# Appendix A. The Kondo power law for tunnelling hops in a metal

## A.1 Premises and conventions

A particle occupies one of two neighbouring interstitial sites, at $\mathbf R_1$ and $\mathbf R_2$ a distance $a$ apart, in a normal metal at temperature $T$. Write $\beta=1/k_BT$. The Pauli matrix $\sigma_z$ is $+1$ on site 1 and $-1$ on site 2. The bias $\epsilon$ is the energy of site 1 minus that of site 2. The one-way rate $w(\epsilon)$ is the probability per unit time of a hop from 1 to 2, and $w$ without an argument is its value for degenerate sites, $\epsilon=0$. The premises are the following.

1. **Two states.** One level is kept in each well. The levels are joined by a matrix element $-\hbar\Delta_0/2$ that is independent of the host coordinates, so $\hbar\Delta_0$ is the bare tunnel splitting.
2. **Harmonic host.** The phonons and the electron–hole pairs are represented by two independent sets of harmonic oscillators, coupled linearly to $\sigma_z$.
3. **Electrons.** The conduction electrons are noninteracting and spin-degenerate, with a spherical Fermi surface of radius $k_F$. Their coupling to the particle is cut off by a factor $e^{-\omega/\omega_c}$, which defines $\omega_c$. Both $k_BT$ and $|\epsilon|$ are much smaller than $\hbar\omega_c$.
4. **Cold phonons.** The phonons have a Debye spectrum with $\hbar\omega_D=k_B\Theta_D$, and $T$ is low enough that the parameter $\eta$ of Section A.5 is small.
5. **Incoherent hops.** The rate is taken to second order in $\Delta_0$, with the host in equilibrium about the occupied site before each hop. The site populations change slowly on the time scale over which the host correlation function decays.

By premises 1 and 2 the Hamiltonian is

$$H=-\frac{\hbar\Delta_0}{2}\sigma_x+\frac{\epsilon}{2}\sigma_z+\sum_\alpha\hbar\omega_\alpha b_\alpha^\dagger b_\alpha+\frac{\sigma_z}{2}\sum_\alpha\hbar g_\alpha\,(b_\alpha+b_\alpha^\dagger),\tag{A1}$$

where $b_\alpha$ annihilates a quantum of frequency $\omega_\alpha$ and the $g_\alpha$ are real. The spectral density is defined as

$$J(\omega)=\sum_\alpha g_\alpha^2\,\delta(\omega-\omega_\alpha)=J_{\rm el}(\omega)+J_{\rm ph}(\omega).\tag{A2}$$

## A.2 The rate as a time integral

Let $H_1$ and $H_2$ be the last two terms of (A1) with $\sigma_z=+1$ and $-1$. Let $|i\rangle$ and $|f\rangle$ be their respective eigenstates, with energies $E_i$ and $E_f$, and let $p_i$ be the thermal weights for $H_1$. By premise 5, Fermi's golden rule gives

$$w(\epsilon)=\frac{2\pi}{\hbar}\left(\frac{\hbar\Delta_0}{2}\right)^2\sum_{i,f}p_i\,|\langle f|i\rangle|^2\,\delta(\epsilon+E_i-E_f).$$

Writing $\delta(E)=(2\pi\hbar)^{-1}\int dt\,e^{iEt/\hbar}$ and summing over the complete set $|f\rangle$ yields

$$w(\epsilon)=\frac{\Delta_0^2}{4}\int_{-\infty}^{\infty}dt\;e^{i\epsilon t/\hbar}\,C(t),\qquad C(t)=\left\langle e^{iH_1t/\hbar}\,e^{-iH_2t/\hbar}\right\rangle,\tag{A3}$$

where the average is taken with the weights $p_i$.

Completing the square shows that oscillator $\alpha$ is centred at $b_\alpha=-d_\alpha/2$ in $H_1$ and at $+d_\alpha/2$ in $H_2$, with $d_\alpha=g_\alpha/\omega_\alpha$. Its energy is lowered by the same amount, $\hbar g_\alpha^2/4\omega_\alpha$, in both. The two Hamiltonians are therefore related by a displacement:

$$H_2=e^{B}H_1e^{-B},\qquad B=\sum_\alpha d_\alpha(b_\alpha^\dagger-b_\alpha).$$

It follows that $C(t)=\langle e^{B(t)}e^{-B(0)}\rangle$, with $B(t)$ evolving under $H_1$. A real shift of the $b_\alpha$ leaves $B$ unchanged, so $B$ is linear in the normal modes of $H_1$ and has zero mean. Wick's theorem for a thermal state of oscillators then gives $\ln C=\langle B^2\rangle-\langle B(t)B(0)\rangle$, where

$$\langle B(t)B(0)\rangle=-\sum_\alpha d_\alpha^2\left[(n_\alpha+1)e^{-i\omega_\alpha t}+n_\alpha e^{i\omega_\alpha t}\right]$$

and $n_\alpha$ is the Bose occupation. With $2n_\alpha+1=\coth(\beta\hbar\omega_\alpha/2)$ this becomes $C=e^{-Q}$, where

$$Q(t)=\int_0^\infty d\omega\,\frac{J(\omega)}{\omega^2}\left[\coth\frac{\beta\hbar\omega}{2}\,(1-\cos\omega t)+i\sin\omega t\right].\tag{A4}$$

Since $Q$ is linear in $J$, it is the sum of an electronic part $Q_{\rm el}$ and a phonon part $Q_{\rm ph}$.

## A.3 The Ohmic coupling and its bound

**Weak scattering.** Let the particle on site $j$ scatter an electron from $\mathbf k$ to $\mathbf k'$ with the matrix element $V_0e^{-i\mathbf q\cdot\mathbf R_j}$, where $\mathbf q=\mathbf k'-\mathbf k$. In (A1) the difference $H_1-H_2$ creates a quantum with amplitude $\hbar g_\alpha$. An electron–hole pair therefore has

$$\hbar^2g^2=V_0^2\left|e^{-i\mathbf q\cdot\mathbf R_1}-e^{-i\mathbf q\cdot\mathbf R_2}\right|^2=2V_0^2\left[1-\cos\mathbf q\cdot(\mathbf R_1-\mathbf R_2)\right].$$

The average of $e^{i\mathbf k\cdot(\mathbf R_1-\mathbf R_2)}$ over the Fermi sphere is

$$s=\frac{\sin k_Fa}{k_Fa},$$

so averaging independently over $\mathbf k$ and $\mathbf k'$ gives $\hbar^2g^2=2V_0^2(1-s^2)$.

Let $\rho$ be the density of states per spin, taken as constant near the Fermi level. The hole of a pair of energy $\hbar\omega$ can lie anywhere within $\hbar\omega$ below that level, so there are $\rho^2\hbar^2\omega\,d\omega$ pairs per spin in the interval $d\omega$. Summing over both spins and inserting the cutoff gives a spectral density that is Ohmic, meaning linear at small $\omega$:

$$J_{\rm el}(\omega)=2\mathord{K}\omega\,e^{-\omega/\omega_c}.\tag{A5}$$

This equation defines the dimensionless coupling $K$. For weak scattering, $K=2(\rho V_0)^2(1-s^2)$.

**Scattering of any strength.** At $T=0$, equations (A4) and (A5) reduce to Frullani's integral,

$$\int_0^\infty\frac{e^{-\lambda x}-e^{-\mu x}}{x}\,dx=\ln\frac{\mu}{\lambda},\qquad \operatorname{Re}\lambda>0,\quad\operatorname{Re}\mu>0,\tag{A6}$$

and give $Q_{\rm el}=2\mathord{K}\ln(1+i\omega_ct)$. The electronic factor of $|C(t)|$ thus decays as $t^{-2\mathord{K}}$. The oscillators of premise 2 are assigned the value of $K$ that reproduces the decay exponent of the Fermi gas itself.

That exponent is given by the Nozières–De Dominicis theorem in its multichannel form. For noninteracting electrons at $T=0$ and a sudden change between two short-range potentials,

$$2\mathord{K}=\sum_m\left(\frac{\theta_m}{\pi}\right)^2.\tag{A7}$$

Here $e^{2i\theta_m}$ are the eigenvalues of $S_1^\dagger S_2$, and $S_j$ is the scattering matrix at the Fermi energy with the particle on site $j$. The sum includes spin, and the phases are followed continuously from zero coupling, where they vanish.

Take a pure s-wave scatterer with phase shift $\delta$ in the range $|\delta|\le\pi/2$. On the Fermi sphere the normalised s-wave about site $j$ is $u_j=e^{-i\mathbf k\cdot\mathbf R_j}$, so that $\langle u_1|u_2\rangle=s$ and

$$S_j=1+(e^{2i\delta}-1)\,|u_j\rangle\langle u_j|.$$

Both matrices act as the identity outside the plane spanned by $u_1$ and $u_2$. Within that plane $S_1^\dagger S_2$ has determinant $e^{-2i\delta}e^{2i\delta}=1$, so its eigenvalues are $e^{\pm2i\theta}$. Its trace is

$$2\cos2\theta=2+2(\cos2\delta-1)+s^2\,|e^{2i\delta}-1|^2=2-4(1-s^2)\sin^2\delta .$$

Hence $\sin^2\theta=(1-s^2)\sin^2\delta$, and the solution that starts from $\theta=0$ at $\delta=0$ has $|\theta|\le|\delta|\le\pi/2$. Two eigenvalues and two spins make four equal terms in (A7), and

$$K=\frac{2}{\pi^2}\arcsin^2\!\left(\sqrt{1-s^2}\,\sin\delta\right)\le\frac12 .\tag{A8}$$

For a small phase shift, $\delta=-\pi\rho V_0$, this returns the weak-scattering value.

Equality in the bound requires both $|\delta|=\pi/2$ and $s=0$. If a unit positive charge is screened by s-waves alone, the Friedel sum rule $2\delta/\pi=1$ fixes $\delta=\pi/2$, and then $K=(2/\pi^2)\arccos^2|s|$. From here on $K>0$ is assumed.

## A.4 Shifting the time contour

The integral (A4) converges throughout the strip $-\hbar\beta\le\operatorname{Im}t\le0$ and defines an analytic function there. At low frequency the electronic coefficient of $1-\cos\omega t$ is $4\mathord{K}/\hbar\beta\omega^2$. Since $\int_0^\infty d\omega\,(1-\cos\omega t)/\omega^2=\pi|t|/2$ for real $t$, the function $C$ decays exponentially at both ends of the strip, with the time constant

$$t_c=\frac{\hbar}{2\pi Kk_BT}.\tag{A9}$$

Cauchy's theorem therefore allows the contour in (A3) to be moved to the line $t=\hbar\beta(\tau-i/2)$, with $\tau$ real. Put $x=\beta\hbar\omega$. The addition formulas give

$$\coth\frac x2\left[1-\cos\left(x\tau-\frac{ix}{2}\right)\right]+i\sin\left(x\tau-\frac{ix}{2}\right)=\frac{\cosh(x/2)-\cos x\tau}{\sinh(x/2)},$$

and the rate becomes

$$w(\epsilon)=\frac{\Delta_0^2}{4}\,\hbar\beta\,e^{\beta\epsilon/2}\int_{-\infty}^{\infty}d\tau\;e^{i\beta\epsilon\tau}\,e^{-\tilde Q(\tau)},\tag{A10}$$

$$\tilde Q(\tau)=\int_0^\infty d\omega\,\frac{J(\omega)}{\omega^2}\,\frac{\cosh(x/2)-\cos x\tau}{\sinh(x/2)}.\tag{A11}$$

Interchanging the sites reverses the signs of $\epsilon$ and of the $g_\alpha$ and leaves $J$ unchanged, so the reverse rate is $w(-\epsilon)$. The function $\tilde Q$ is real and even, so the integral in (A10) is even in $\epsilon$. Detailed balance follows: $w(\epsilon)=e^{\beta\epsilon}w(-\epsilon)$.

## A.5 Phonon dressing of the splitting

Let the particle couple to the local dilatation, with the same strength on both sites. At long wavelength the density of modes contributes a factor $\omega^2$ to $J_{\rm ph}$, the squared dilatation per quantum a factor $\omega$, and the squared difference of the phase factors at the two sites a factor $\omega^2$. This form is assumed up to the Debye frequency:

$$J_{\rm ph}(\omega)=8W\,\frac{\omega^5}{\omega_D^4}\quad(\omega<\omega_D),\qquad \int_0^{\omega_D}\frac{J_{\rm ph}}{\omega^2}\,d\omega=2W .$$

With this normalisation $e^{-W}$ is the overlap of the two displaced phonon ground states. Subtracting $2W$ from the phonon part of (A11) leaves

$$\tilde Q_{\rm ph}(\tau)-2W=\int_0^{\omega_D}d\omega\,\frac{J_{\rm ph}(\omega)}{\omega^2}\,\frac{e^{-x/2}-\cos x\tau}{\sinh(x/2)} .$$

The numerator of the last fraction lies between $-1$ and $2$. Extending the upper limit to infinity and using $\int_0^\infty x^3\,dx/\sinh(x/2)=2\pi^4$ gives, for every $\tau$,

$$-\eta\le\tilde Q_{\rm ph}(\tau)-2W\le2\eta,\qquad \eta=16\pi^4\,W\left(\frac{T}{\Theta_D}\right)^4.\tag{A12}$$

By premise 4 we replace $\tilde Q_{\rm ph}$ by $2W$. The phonons then enter through the dressed splitting $\hbar\Delta$, with

$$\Delta=\Delta_0\,e^{-W}.\tag{A13}$$

At $\epsilon=0$ the integrand of (A10) is positive, so the rate before this replacement lies between $e^{-2\eta}$ and $e^{\eta}$ times the rate after it. With a bias, (A12) bounds the change of the rate by $(e^{2\eta}-1)\,e^{\beta\epsilon/2}\,w$.

## A.6 The electronic factor

Define $\kappa=k_BT/\hbar\omega_c$. Insert (A5) into (A11) and expand $1/\sinh(x/2)=2\sum_{n\ge0}e^{-(n+1/2)x}$. Every term of the resulting series is nonnegative, so sum and integral may be interchanged:

$$\tilde Q_{\rm el}=2\mathord{K}\sum_{n=0}^\infty\int_0^\infty\frac{dx}{x}\,e^{-(n+\kappa)x}\left[1+e^{-x}-2e^{-x/2}\cos x\tau\right].$$

When the cosine is written as two exponentials, each term is a sum of two integrals of the form (A6). Thus

$$\tilde Q_{\rm el}=2\mathord{K}\sum_{n=0}^\infty\ln\frac{(n+\kappa+\tfrac12+i\tau)(n+\kappa+\tfrac12-i\tau)}{(n+\kappa)(n+\kappa+1)} .$$

Euler's product for the gamma function implies

$$\prod_{n=0}^\infty\frac{(n+z_1)(n+z_2)}{(n+z_3)(n+z_4)}=\frac{\Gamma(z_3)\Gamma(z_4)}{\Gamma(z_1)\Gamma(z_2)}\qquad\text{if }z_1+z_2=z_3+z_4.\tag{A14}$$

Both sums equal $2\kappa+1$ here, so

$$e^{-\tilde Q_{\rm el}(\tau)}=\left[\frac{|\Gamma(\tfrac12+\kappa+i\tau)|^2}{\Gamma(\kappa)\,\Gamma(1+\kappa)}\right]^{2\mathord{K}}.\tag{A15}$$

By premise 3 we keep the leading order in $\kappa$. The denominator becomes $1/\kappa$, and the reflection formula gives $|\Gamma(\tfrac12+i\tau)|^2=\pi/\cosh\pi\tau$. Therefore

$$e^{-\tilde Q_{\rm el}(\tau)}=\left(\frac{\pi\kappa}{\cosh\pi\tau}\right)^{2\mathord{K}}.\tag{A16}$$

## A.7 The power law

Put $y=\epsilon/2\pi k_BT$ and substitute $v=1/(1+e^{-2\pi\tau})$ in (A10). Then

$$\frac{1}{\cosh^2\pi\tau}=4v(1-v),\qquad d\tau=\frac{dv}{2\pi v(1-v)},\qquad e^{2\pi iy\tau}=\left(\frac{v}{1-v}\right)^{iy},$$

and the time integral becomes Euler's beta integral:

$$\int_{-\infty}^\infty\frac{e^{2\pi iy\tau}\,d\tau}{\cosh^{2\mathord{K}}\pi\tau}=\frac{4^K}{2\pi}\int_0^1v^{K+iy-1}(1-v)^{K-iy-1}dv=\frac{4^K}{2\pi}\,\frac{|\Gamma(K+iy)|^2}{\Gamma(2\mathord{K})} .$$

Combining this with (A10), (A13), (A16) and $\hbar\beta=1/\kappa\omega_c$ gives

$$w(\epsilon)=\frac{\Delta^2}{4\omega_c}\left(\frac{2\pi k_BT}{\hbar\omega_c}\right)^{2\mathord{K}-1}e^{\pi y}\,\frac{|\Gamma(K+iy)|^2}{\Gamma(2\mathord{K})} .\tag{A17}$$

For degenerate sites $y=0$. Legendre's duplication formula, $\Gamma(2\mathord{K})=2^{2\mathord{K}-1}\Gamma(K)\Gamma(K+\tfrac12)/\sqrt\pi$, cancels the power of 2 and leaves the Kondo law:

$$\boxed{\,w=\frac{\sqrt\pi}{4}\,\frac{\Delta^2}{\omega_c}\,\frac{\Gamma(K)}{\Gamma(K+\tfrac12)}\left(\frac{\pi k_BT}{\hbar\omega_c}\right)^{2\mathord{K}-1}}\tag{A18}$$

The site populations $P_1$ and $P_2$ obey $\dot P_1=-\dot P_2=-w(P_1-P_2)$, so their difference relaxes at the rate $2w$.

The exponent has two parts. The height of the function (A16) scales as $T^{2\mathord{K}}$, while its width in time scales as $\hbar\beta\propto T^{-1}$. For $K<1/2$ the gain in width on cooling outweighs the loss in height, and hopping speeds up. At $K=1/2$ the two balance, and $w=\pi\Delta^2/4\omega_c$ is independent of temperature. By (A8), an s-wave scatterer with $|\delta|\le\pi/2$ hops faster on cooling except in this limiting case.

## A.8 Range of validity

Take $0<K\le1/2$. Premise 5 requires $2wt_c\ll1$. From (A9) and (A18),

$$2wt_c=\left(\frac{T_*}{T}\right)^{2-2\mathord{K}},\qquad k_BT_*=\frac{\hbar\omega_c}{\pi}\left[\frac{\sqrt\pi\,\Gamma(K)}{4\mathord{K}\,\Gamma(K+\tfrac12)}\,\frac{\Delta^2}{\omega_c^2}\right]^{1/(2-2\mathord{K})},\tag{A19}$$

so the temperature must lie well above $T_*$.

With a bias the populations relax at the rate $2\bar w$, where $\bar w=[w(\epsilon)+w(-\epsilon)]/2$ is the mean of the two one-way rates. Equations (A17) and (A14) give

$$\frac{\bar w}{w}=\cosh\pi y\;\frac{|\Gamma(K+iy)|^2}{\Gamma(K)^2}=\cosh\pi y\,\prod_{n=0}^\infty\left[1+\frac{y^2}{(n+K)^2}\right]^{-1}.\tag{A20}$$

The factor with $n=0$ is a Lorentzian in $\epsilon$ of half-width $2\pi Kk_BT=\hbar/t_c$, and the whole ratio tends to 1 for $|y|\ll K$. The sites thus count as degenerate well above the temperature $T_\epsilon=|\epsilon|/2\pi Kk_B$. Within the model of Section A.1, the conditions for (A18) are

$$T\gg T_*,\qquad T\gg T_\epsilon,\qquad \kappa\ll1,\qquad \eta\ll1 .$$

## A.9 Illustration: a positive muon in aluminium with dilute impurities

The Debye temperature of aluminium is taken as 428 K (compiled value, listed by Wikipedia). The other parameters are assumed, so the results are those of a model of the muon in this metal:

- bare splitting $\hbar\Delta_0$ = 0.1 meV and phonon exponent $W$ = 3;
- electronic cutoff $\hbar\omega_c$ = 100 meV and hop length given by $k_Fa$ = 5;
- electrons in the normal state at every temperature considered;
- impurities represented by a static bias, which is zero for a pair of sites far from them and $\epsilon$ = 0.02 meV for a pair near one.

Equation (A13) gives $\hbar\Delta$ = 0.00498 meV. Two couplings are compared. In case A the unit charge of the muon is screened by s-waves alone, so $\delta=\pi/2$; with $s$ = −0.192, equation (A8) gives $K$ = 0.385. In case B the coupling in (A5) is a free parameter with the assumed value $K$ = 0.15. The exponents $2\mathord{K}-1$ are −0.231 and −0.70. The table lists $w$ from (A18) and, for the biased pair, $\bar w$ from (A20).

| $T$ (K) | $w$, case A (s⁻¹) | $w$, case B (s⁻¹) | $\bar w$, case B with bias (s⁻¹) |
|---|---|---|---|
| 10 | 8.19 × 10⁵ | 9.38 × 10⁶ | 9.37 × 10⁶ |
| 3 | 1.08 × 10⁶ | 2.18 × 10⁷ | 2.16 × 10⁷ |
| 1 | 1.39 × 10⁶ | 4.70 × 10⁷ | 4.45 × 10⁷ |
| 0.3 | 1.84 × 10⁶ | 1.09 × 10⁸ | 6.87 × 10⁷ |
| 0.1 | 2.37 × 10⁶ | 2.36 × 10⁸ | 4.89 × 10⁷ |

The condition on $2wt_c$ is tightest at the lowest temperature. Equation (A19) gives $T_*$ = 7.8 × 10⁻⁵ K in case A and 0.015 K in case B, so that $2wt_c$ at 0.1 K is 1.5 × 10⁻⁴ and 0.038, respectively. The conditions on $\kappa$ and $\eta$ are tightest at 10 K, where $\kappa$ = 0.0086 and $\eta$ = 0.0014. At that temperature, integrating (A15) in place of (A16) multiplies $w$ by 0.993 in case A and by 1.001 in case B.

Cooling from 10 K to 0.1 K speeds up the hops between degenerate sites by a factor of 2.89 in case A and 25.1 in case B. For the biased pair in case B, $T_\epsilon$ = 0.25 K. Its mean rate is 0.95 of the power-law value at 1 K and 0.21 of it at 0.1 K. The mean rate is larger at 0.3 K than at either of these temperatures, so near the impurity the rise on cooling ends in a maximum between them.

The hop rate is plotted against temperature on logarithmic axes, with $\hbar\Delta$ = 0.00498 meV and $\hbar\omega_c$ = 100 meV held fixed. For degenerate sites the Kondo law (A18) gives straight lines, shallow in case A ($K$ = 0.385) and steeper in case B ($K$ = 0.15). The mean rate $\bar w$ in case B with $\epsilon$ = 0.02 meV follows the power law well above $T_\epsilon$, passes through its maximum near $T_\epsilon$, and falls on further cooling.

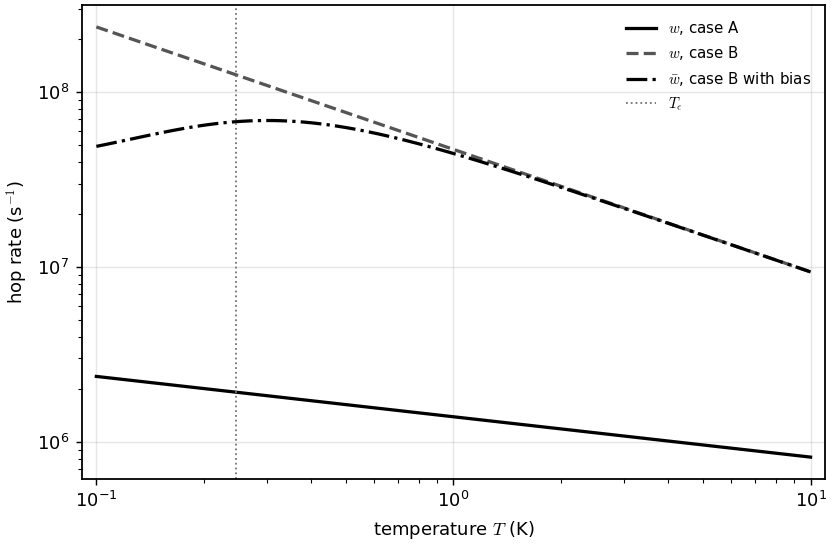

